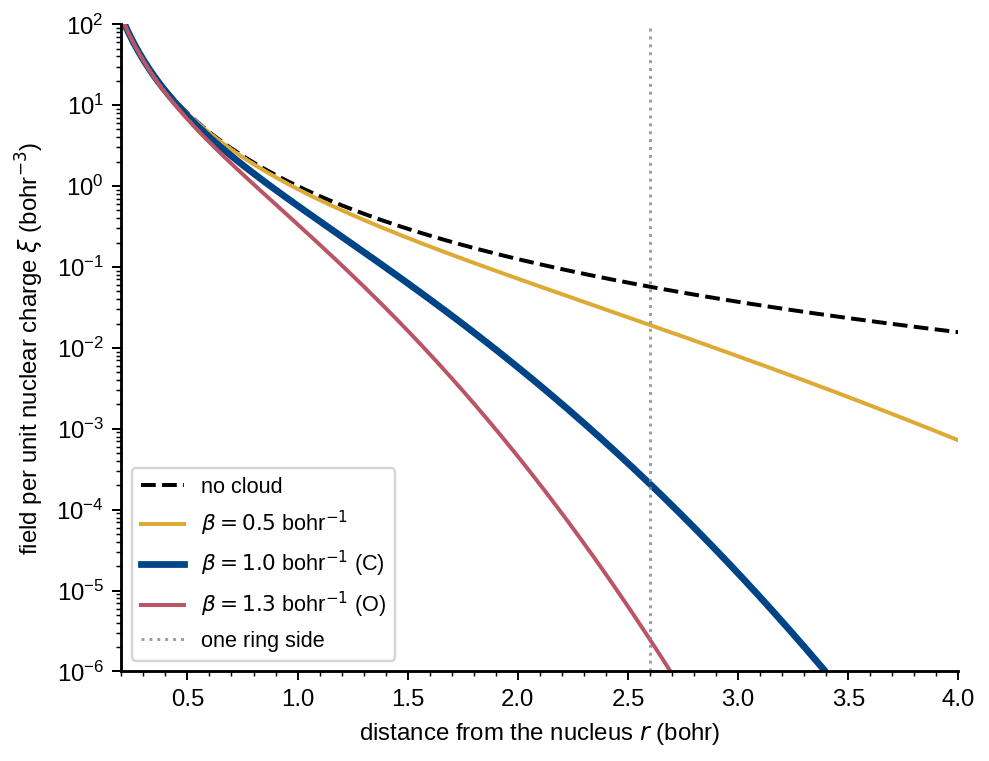

Hi Leilani,

You asked how much of a carbon atom's electron cloud lies farther out than the neighbouring nucleus in our ring model. It's about 0.014 of an electron, out of four. The cloud itself isn't plotted, but you can get the number from the blue curve.

The plotted $\xi$ is the slope of the screened potential divided by $r$, per unit nuclear charge. Multiply it by $r$ and you have the electric field; multiply by another $r^2$ and Gauss's law gives the net charge inside a sphere of radius $r$. The model atom is neutral, so whatever positive charge is left inside must be balanced by electrons outside:

$$N_{\text{out}}(r) = Z\,r^3\,\xi(r),$$

with $Z=4$ for our carbon.

Read the blue curve where it crosses the dotted line, at $r=2.6$ bohr. Multiply by $2.6^3\approx 17.6$, then by 4, and you should land close to my number.

For a quick check of the method, go to $r=1$ bohr. There $r^3=1$, so the height of the blue curve is itself the fraction of the cloud still outside. It comes to a little over two electrons. More than half the cloud is therefore beyond 1 bohr, yet almost none is beyond 2.6.

The same recipe works for oxygen with the red curve and $Z=6$. Try it at the dotted line: despite the larger charge, you'll find far fewer electrons outside than for carbon.

For your decision: in this model, you can treat a carbon as neutral when seen from the next ring site. Please don't quote the 0.014 for a real carbon atom, though. We assumed a Gaussian cloud, and a real atom's density falls off more slowly at large distance, roughly as an exponential.

Best,
Tomasz